# The octahedral potential and the point-charge value of $10Dq$

Six point charges $-Ze$ at the corners of a regular octahedron, each at a distance $a$ from the centre, give an electron near the centre the potential energy

$$V=\frac{6Z\kappa}{a}+\frac{35Z\kappa}{4a^5}\left(x^4+y^4+z^4-\frac35r^4\right)+O(r^6),\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}.\tag{1}$$

In first order this splits a d shell lying inside the octahedron into a doublet $e_g$ at $+6Dq$ and a triplet $t_{2g}$ at $-4Dq$, both counted from the mean energy of the shell, with

$$Dq=\frac{Z\kappa\langle r^4\rangle}{6a^5}.\tag{2}$$

## Beside the potential

**1. What is assumed.** Four premises fix the range of validity of (1) and (2).

- **(A)** The ligands are fixed point charges $-Ze$, with $e>0$ and $Z>0$, at $(\pm a,0,0)$, $(0,\pm a,0)$ and $(0,0,\pm a)$. No other charge outside the central ion acts on the electron.
- **(B)** Without the ligands the electron moves in a central field, which includes the averaged effect of the ion's other electrons. Its five d orbitals are degenerate and share one real radial function $R(r)$, with $\int_0^\infty R^2r^2\,dr=1$ and $\langle r^4\rangle=\int_0^\infty r^4R^2r^2\,dr$.
- **(C)** The ligands are treated by first-order degenerate perturbation theory, so the level shifts are the eigenvalues of the $5\times5$ matrix of $V$ among these orbitals. The model contains no mixing with other shells, no ligand orbitals and no spin-dependent interaction.
- **(D)** $R(r)$ vanishes for $r\ge a$. Comment 15 removes this premise.

**2. Which sign, and which units.** The symbol $V$ denotes the potential energy of the electron, that is, the electrostatic potential multiplied by $-e$. Electron and ligands are both negative, so Coulomb's law gives a sum of positive terms,

$$V(\mathbf r)=Z\kappa\sum_{p=1}^{6}\frac1{|\mathbf r-\mathbf R_p|},\tag{3}$$

where $\mathbf R_p$ are the six positions in (A). The units are SI. Replacing $\kappa$ by $e^2$ turns each formula into its Gaussian form.

**3. Where the condition $r<a$ enters.** Let $\gamma_p$ be the angle between $\mathbf r$ and $\mathbf R_p$. The law of cosines gives $|\mathbf r-\mathbf R_p|^2=a^2-2ar\cos\gamma_p+r^2$, and the generating function of the Legendre polynomials then gives

$$\frac1{|\mathbf r-\mathbf R_p|}=\sum_{l=0}^\infty\frac{r^l}{a^{l+1}}P_l(\cos\gamma_p),\qquad r<a.\tag{4}$$

Since $|P_l|\le1$, the terms are bounded by those of a geometric series in $r/a$. The series therefore converges uniformly on each sphere of radius $r<a$ and may be integrated over angles term by term. Premise (D) confines the electron to such spheres.

**4. Why nothing stands between the constant and the fourth order.** Write $\mathbf n=\mathbf r/r$, so that $n_x^2+n_y^2+n_z^2=1$. For the two charges on the $x$ axis, $\cos\gamma_p=\pm n_x$, and likewise for the other axes. Because $P_l(-t)=(-1)^lP_l(t)$, opposite charges cancel each other for odd $l$ and contribute equally for even $l$. Thus

$$V=\frac{2Z\kappa}{a}\sum_{l\ \mathrm{even}}\left(\frac ra\right)^lS_l(\mathbf n),\qquad S_l=P_l(n_x)+P_l(n_y)+P_l(n_z).\tag{5}$$

With $P_0=1$ we have $S_0=3$, which gives the constant $6Z\kappa/a$. With $P_2(t)=(3t^2-1)/2$ we have

$$S_2=\tfrac12\left[3(n_x^2+n_y^2+n_z^2)-3\right]=0.$$

The two cancellations have different causes. The odd orders vanish because each charge has a partner opposite to it. The second order vanishes because three perpendicular axes carry equal charges at equal distances.

**5. Where $35/4$ and $3/5$ come from.** Insert $P_4(t)=(35t^4-30t^2+3)/8$ and use the unit length of $\mathbf n$ again:

$$S_4=\frac{35(n_x^4+n_y^4+n_z^4)-30+9}{8}=\frac{35}{8}K(\mathbf n),\qquad K=n_x^4+n_y^4+n_z^4-\frac35.$$

The $3/5$ is the ratio $21/35$. Multiplication by the prefactor $2Z\kappa r^4/a^5$ from (5) gives the fourth-order term

$$V_4=D\,r^4K(\mathbf n),\qquad D=\frac{35Z\kappa}{4a^5}.\tag{6}$$

Since $r^4K=x^4+y^4+z^4-3r^4/5$, this proves (1). The function $K$ equals $2/5$ along a coordinate axis, $-1/10$ midway between two axes, and $-4/15$ along a body diagonal. At fixed $r$, the term $V_4$ thus raises the energy in the directions of the ligands and lowers it along those diagonals.

**6. Two checks on the coefficients.** The sphere $r<a$ contains no ligand charge, so $V$ obeys Laplace's equation there, and so does each homogeneous term of its series. Direct differentiation gives

$$\nabla^2(x^4+y^4+z^4)=12r^2,\qquad\nabla^2r^4=20r^2.$$

The multiple of $r^4$ to be subtracted must therefore be $12/20=3/5$.

The prefactor can be checked on the $z$ axis, where (3) is elementary. With $w=z/a$ and $|w|<1$, the binomial series gives

$$\frac{aV}{Z\kappa}=\frac1{1-w}+\frac1{1+w}+\frac4{\sqrt{1+w^2}}=6+\frac72w^4+\frac34w^6+\dots$$

On this axis (1) has the fourth-order coefficient $\frac{35}4\cdot\frac25=\frac72$, in agreement.

**7. Why the series may be cut after $r^4$.** The last expansion shows that $V$ has a nonzero sixth-order term. That term nevertheless has no matrix elements within a d shell, for the following reason.

The angular part of a d orbital is a homogeneous quadratic in the components of $\mathbf n$, so a product of two such parts is a homogeneous quartic. By the decomposition theorem for polynomials, a homogeneous quartic in $x,y,z$ can be written as $H_4+r^2H_2+r^4H_0$, with $H_l$ a homogeneous harmonic polynomial of degree $l$. On the unit sphere the product is therefore a sum of spherical harmonics of ranks 4, 2 and 0.

Each Legendre polynomial in $S_l$ is a spherical harmonic of rank $l$ about its own axis, so $S_l$ has rank $l$. Harmonics of different rank are orthogonal, and all terms of (5) with $l\ge6$ integrate to zero against the product. Under (A) to (D), cutting the series after $V_4$ leaves the matrix of $V$ unchanged, whether or not $r/a$ is small.

## Beside the level scheme

**8. Why no secular equation has to be solved.** Let a bar denote the average over the unit sphere, $\overline f=\frac1{4\pi}\int f\,d\Omega$. Write the orbitals as $R(r)\,d_\mu(\mathbf n)/\sqrt{4\pi}$, with the real functions

$$d_{xy}=\sqrt{15}\,n_xn_y,\qquad d_{yz}=\sqrt{15}\,n_yn_z,\qquad d_{zx}=\sqrt{15}\,n_zn_x,$$

$$d_{x^2-y^2}=\frac{\sqrt{15}}2(n_x^2-n_y^2),\qquad d_{z^2}=\frac{\sqrt5}2(2n_z^2-n_x^2-n_y^2).$$

They satisfy $\overline{d_\mu d_\nu}=\delta_{\mu\nu}$. The radial and angular integrations separate, and

$$\langle\mu|V|\nu\rangle=\frac{6Z\kappa}{a}\,\delta_{\mu\nu}+D\langle r^4\rangle\,\overline{d_\mu Kd_\nu}.\tag{7}$$

The function $K$ is unchanged by reversing any coordinate and by permuting the coordinates. If two orbitals have opposite parity under one of these operations, the integrand changes sign under it and the integral vanishes.

Under the two reflections $x\to-x$ and $y\to-y$, the orbitals $d_{xy}$, $d_{yz}$ and $d_{zx}$ have the parities $(-,-)$, $(+,-)$ and $(-,+)$, while the remaining two both have $(+,+)$. This removes every off-diagonal element except the one between $d_{x^2-y^2}$ and $d_{z^2}$. The exchange $x\leftrightarrow y$ removes that one, because the first function is odd under it and the second is even. The matrix (7) is diagonal.

**9. Why two orbitals of different shape are degenerate.** A cyclic permutation of the axes carries $d_{xy}$, $d_{yz}$ and $d_{zx}$ into one another, so these three have equal energies. The same permutation carries $d_{x^2-y^2}$ into

$$\frac{\sqrt{15}}2(n_y^2-n_z^2)=-\frac12\,d_{x^2-y^2}-\frac{\sqrt3}2\,d_{z^2},$$

as is seen by inserting the definitions. The permuted function has the same expectation value of $V$ as the original one. Since there is no cross term, the diagonal elements $E_\mu$ obey

$$E_{x^2-y^2}=\tfrac14E_{x^2-y^2}+\tfrac34E_{z^2},$$

whence $E_{z^2}=E_{x^2-y^2}$. This doublet is labelled $e_g$ and the triplet $t_{2g}$, the subscript $g$ marking even parity under inversion. One integral for each set remains to be done.

**10. The two angular integrals.** Both reduce to averages of monomials. To obtain these, integrate $x^{2i}y^{2j}z^{2k}e^{-r^2/2}$ over all space in two ways, with non-negative integers $i,j,k$ and $N=i+j+k$. In Cartesian coordinates the result is a product of three Gaussian moments, $(2\pi)^{3/2}(2i-1)!!\,(2j-1)!!\,(2k-1)!!$, where $(-1)!!=1$. In polar coordinates it is the angular average multiplied by

$$4\pi\int_0^\infty r^{2N+2}e^{-r^2/2}\,dr=(2\pi)^{3/2}(2N+1)!!.$$

Equating the two gives

$$\overline{n_x^{2i}n_y^{2j}n_z^{2k}}=\frac{(2i-1)!!\,(2j-1)!!\,(2k-1)!!}{(2N+1)!!}.\tag{8}$$

For monomials of degree eight the denominator is $9!!$. The numerators for $n_x^8$, $n_x^6n_y^2$, $n_x^4n_y^4$ and $n_x^4n_y^2n_z^2$ are 105, 15, 9 and 3, and permuting the axes does not change them.

Put $Q=n_x^4+n_y^4+n_z^4$, so that $K=Q-3/5$. For the triplet,

$$\overline{d_{xy}^2Q}=15\,\overline{\left(n_x^6n_y^2+n_x^2n_y^6+n_x^2n_y^2n_z^4\right)}=15\cdot\frac{15+15+3}{9!!}=\frac{11}{21}.$$

For the doublet, multiply $Q$ by $n_x^4-2n_x^2n_y^2+n_y^4$. The first and last terms each give the numerator $105+9+9$, and the middle term gives $-2$ times the numerator just found:

$$\overline{d_{x^2-y^2}^2Q}=\frac{15}4\cdot\frac{2(105+9+9)-2(15+15+3)}{9!!}=\frac57.$$

The orbitals are normalised, so passing from $Q$ to $K$ subtracts $3/5$ from each result:

$$\overline{d_{x^2-y^2}^2K}=\frac{12}{105},\qquad\overline{d_{xy}^2K}=-\frac8{105}.\tag{9}$$

**11. What $D$ and $q$ are separately.** The factor $D$ of (6) contains the charges and their distance. The factor belonging to the electron is defined as

$$q=\frac{2}{105}\langle r^4\rangle,$$

a convention that turns the two fractions in (9) into the integers 6 and $-4$. Equation (7) now gives the level shifts

$$E(e_g)=\frac{6Z\kappa}a+6Dq,\qquad E(t_{2g})=\frac{6Z\kappa}a-4Dq.\tag{10}$$

The numerical factor in the product $Dq$ is $\frac{35}4\cdot\frac2{105}=\frac16$, which proves (2). The splitting is

$$\Delta=E(e_g)-E(t_{2g})=10Dq=\frac{5Z\kappa\langle r^4\rangle}{3a^5}.\tag{11}$$

It is positive for $Z>0$, so the doublet lies above the triplet. If $Z$ and the radial function are held fixed, it varies as $a^{-5}$.

**12. From which zero $+6Dq$ and $-4Dq$ are counted.** By (8), $\overline{n_x^4}=1/5$, so $\overline K=0$. Squaring and adding the five functions of comment 8 gives $\sum_\mu d_\mu^2=5$ in every direction. The trace of $V_4$ in the d shell is therefore $5D\langle r^4\rangle\overline K=0$.

It follows that the mean energy of the shell lies $6Z\kappa/a$ above the free-ion level, and this raised mean is the zero in question. The trace also checks (9) independently. Two levels a distance $\Delta$ apart, with degeneracies 2 and 3 and a weighted mean of zero, must lie at $+\frac35\Delta$ and $-\frac25\Delta$, which are $+6Dq$ and $-4Dq$.

## Beside the tensor form

**13. What $B_{4,0}$ and $B_{4,4}$ multiply.** These coefficients have a meaning once the normalisation and the axes are fixed. Take spherical harmonics in the Condon–Shortley phase convention, set $C^{(4)}_M=\sqrt{4\pi/9}\,Y_{4M}$, and keep the axes through the ligands. Define the coefficients by the radial average of $V_4$:

$$D\langle r^4\rangle K=\sum_{M=-4}^{4}B_{4,M}\,C^{(4)}_M.$$

With polar angles $\theta,\phi$ and $t=\cos\theta$, the functions needed are

$$C^{(4)}_0=P_4(t),\qquad C^{(4)}_{\pm4}=\frac{\sqrt{70}}{16}\sin^4\theta\,e^{\pm4i\phi}.$$

The identity $\cos^4\phi+\sin^4\phi=(3+\cos4\phi)/4$ gives

$$K=\frac34(1-t^2)^2+t^4-\frac35+\frac14\sin^4\theta\cos4\phi.$$

The first three terms add up to $(35t^4-30t^2+3)/20=\frac25P_4(t)$. The last term equals $\frac2{\sqrt{70}}\big(C^{(4)}_4+C^{(4)}_{-4}\big)$. Taking out the factor $2/5$ and using $5/\sqrt{70}=\sqrt{5/14}$ leaves

$$K=\frac25\left[C^{(4)}_0+\sqrt{\frac5{14}}\left(C^{(4)}_4+C^{(4)}_{-4}\right)\right].$$

Since $D\langle r^4\rangle=\frac{105}2Dq$, comparison with the definition gives

$$B_{4,0}=\frac{7Z\kappa\langle r^4\rangle}{2a^5}=21Dq,\qquad B_{4,\pm4}=\sqrt{\frac5{14}}\,B_{4,0},\tag{12}$$

and the other six coefficients are zero.

The sign of $B_{4,\pm4}$ depends on the axes. If the $x$ and $y$ axes are turned by $\pi/4$ about $z$ while the charges stay in place, then $\phi=\phi'+\pi/4$ and $\cos4\phi=-\cos4\phi'$. In the turned frame $B_{4,\pm4}$ has the opposite sign, and $B_{4,0}$ and the energies are unchanged.

**14. The same levels from the complex orbitals.** In the basis $|m\rangle=Y_{2m}$, the integral over $\phi$ makes $\langle m|C^{(4)}_M|m'\rangle$ vanish unless $m=m'+M$. Thus $C^{(4)}_0$ is diagonal, and $C^{(4)}_{\pm4}$ connect $m=2$ with $m=-2$.

After integration over $\phi$, the densities $|Y_{2m}|^2$ for $|m|=0,1,2$ become

$$\tfrac58(3t^2-1)^2,\qquad\tfrac{15}4t^2(1-t^2),\qquad\tfrac{15}{16}(1-t^2)^2.$$

The polynomial $P_4$ is orthogonal on $[-1,1]$ to all polynomials of lower degree. Each diagonal element is therefore the coefficient of $t^4$ in the density multiplied by $\int_{-1}^1t^4P_4\,dt=16/315$, which gives $6/21$, $-4/21$ and $1/21$. The off-diagonal element is

$$\langle2|C^{(4)}_4|{-2}\rangle=\frac{15}{16}\cdot\frac{\sqrt{70}}{16}\int_{-1}^1(1-t^2)^4\,dt=\frac{\sqrt{70}}{21}.$$

With the coefficients (12), the common denominator 21 cancels, and $\sqrt{5/14}\,\sqrt{70}=5$. In the order $m=2,1,0,-1,-2$ the matrix of $V_4$ is

$$Dq\begin{pmatrix}1&0&0&0&5\\0&-4&0&0&0\\0&0&6&0&0\\0&0&0&-4&0\\5&0&0&0&1\end{pmatrix}.$$

The combinations $(|2\rangle\pm|{-2}\rangle)/\sqrt2$ have the eigenvalues $(1\pm5)Dq$. They vary as $\cos2\phi$ and $\sin2\phi$, so up to phase they are $d_{x^2-y^2}$ and $d_{xy}$. The first joins $m=0$ at $6Dq$ and the second joins $m=\pm1$ at $-4Dq$, as in (10).

For an arbitrary real ratio $\rho=B_{4,\pm4}/B_{4,0}$, these two eigenvalues would be $(1\pm\sqrt{70}\,\rho)Dq$. The requirement that they complete a doublet and a triplet with the other three levels is equivalent to $\rho^2=5/14$.

## Beside the radial integral

**15. What replaces $\langle r^4\rangle/a^5$ when the orbital reaches past the charges.** Drop premise (D). For $r>a$ the expansion (4) holds with $r$ and $a$ interchanged, so its radial factor becomes $a^l/r^{l+1}$ and its angular factor stays the same. The Coulomb singularities are integrable, so the radial integral may be split at $r=a$. All the angular arguments above apply to each part, and $\langle r^4\rangle/a^5$ is replaced by

$$J=\frac1{a^5}\int_0^ar^4R^2r^2\,dr+a^4\int_a^\infty r^{-5}R^2r^2\,dr.$$

The splitting under (A) to (C) is then $\Delta'=\frac53Z\kappa J$. Because $J>0$, the order of the levels is kept, as are the ratio $6:(-4)$ of their displacements and the ratio $B_{4,4}/B_{4,0}$. For finite $\langle r^4\rangle$ the change in the radial factor is

$$\frac{\langle r^4\rangle}{a^5}-J=\int_a^\infty\left(\frac{r^4}{a^5}-\frac{a^4}{r^5}\right)R^2r^2\,dr.\tag{13}$$

The integrand is non-negative for $r>a$. For a given radial function, (11) is therefore an upper bound on the first-order splitting by six point charges.

## Beside the numbers

**16. A model of Ni²⁺ in KNiF₃.** Model the nickel site as an ion with eight 3d electrons in a regular octahedron of six fluoride ions. Each fluoride is represented by a point charge with an assumed $Z$ = 1 at an assumed distance $a$ = 2.0 Å. For the radial function assume

$$R(r)\propto r^2e^{-\zeta r/a_0},$$

where $a_0$ is the Bohr radius and the assumed exponent is $\zeta$ = 3. The results below belong to this model and are not measured properties of the crystal.

Put $b=a_0/(2\zeta)$ and $u=r/b$. Since $\int_0^\infty u^ne^{-u}\,du=n!$, the normalised radial distribution and its fourth moment are

$$R^2r^2\,dr=\frac{u^6e^{-u}}{6!}\,du,\qquad\langle r^4\rangle=\frac{10!}{6!}\,b^4.$$

This gives $\langle r^4\rangle$ = 0.305 Å⁴. The two factors of $Dq$ are $D$ = 3.94 eV Å⁻⁴ and $q$ = 0.00581 Å⁴, and the common shift $6Z\kappa/a$ is 43.2 eV. Equations (2) and (10) to (12) give the following energies, whose wavenumbers are obtained by dividing by $hc$.

| Quantity | Energy (meV) | Wavenumber (cm⁻¹) |
|---|---|---|
| $Dq$ | 22.9 | 184 |
| $e_g$, from the mean | 137 | 1110 |
| $t_{2g}$, from the mean | −91.5 | −738 |
| $\Delta=10Dq$ | 229 | 1840 |
| $B_{4,0}$ | 480 | 3870 |
| $B_{4,4}$ | 287 | 2320 |

The assumed radial function extends beyond $a$, so the effect of dropping (D) has to be computed. With $s=a/b$ and the upper incomplete gamma function $\Gamma(n,s)=\int_s^\infty u^{n-1}e^{-u}\,du$, division of (13) by $\langle r^4\rangle/a^5$ gives

$$\frac{\Delta-\Delta'}{\Delta}=\frac1{10!}\int_s^\infty(u^{10}-s^9u)\,e^{-u}\,du=\frac{\Gamma(11,s)-s^9\,\Gamma(2,s)}{10!}.$$

Here $s$ = 22.7, and the splitting is reduced by 0.093 %, from $\Delta$ = 228.7 meV to $\Delta'$ = 228.5 meV.

Dropping premise (D) replaces $\Delta$ by $\Delta'$, and the figure shows both against the distance $a$ on logarithmic axes, with $Z$ = 1 and $\zeta$ = 3 held fixed. The $a^{-5}$ law (11) is a straight line that bounds $\Delta'$ from above, and at the assumed $a$ = 2.0 Å the two cannot be told apart. As the charges move into the orbital, $\Delta'$ falls below this line and passes through a maximum near the peak of the radial distribution $R^2r^2$, which lies at $r=6b$ = 0.53 Å.

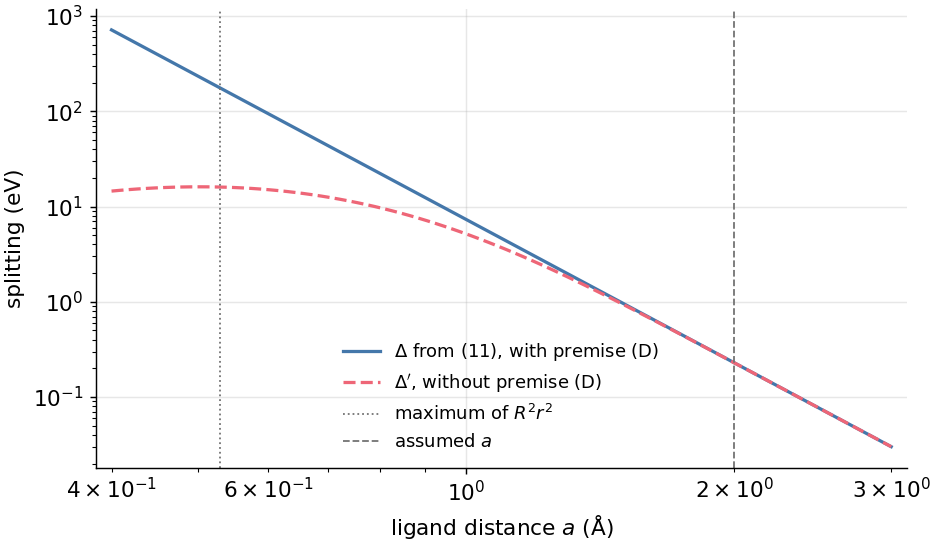

Finally, treat the eight electrons as independent, with at most two in each orbital by the Pauli principle. The lowest configuration is $t_{2g}^6e_g^2$. Counted from the mean of the shell, its one-electron energies add up to $6(-4Dq)+2(6Dq)=-12Dq$, which is −274 meV with the value of $Dq$ from (2). For $t_{2g}^5e_g^3$ the sum is $5(-4Dq)+3(6Dq)=-2Dq$. Moving one electron from the triplet to the doublet therefore costs $10Dq$, which in this model is 0.229 eV.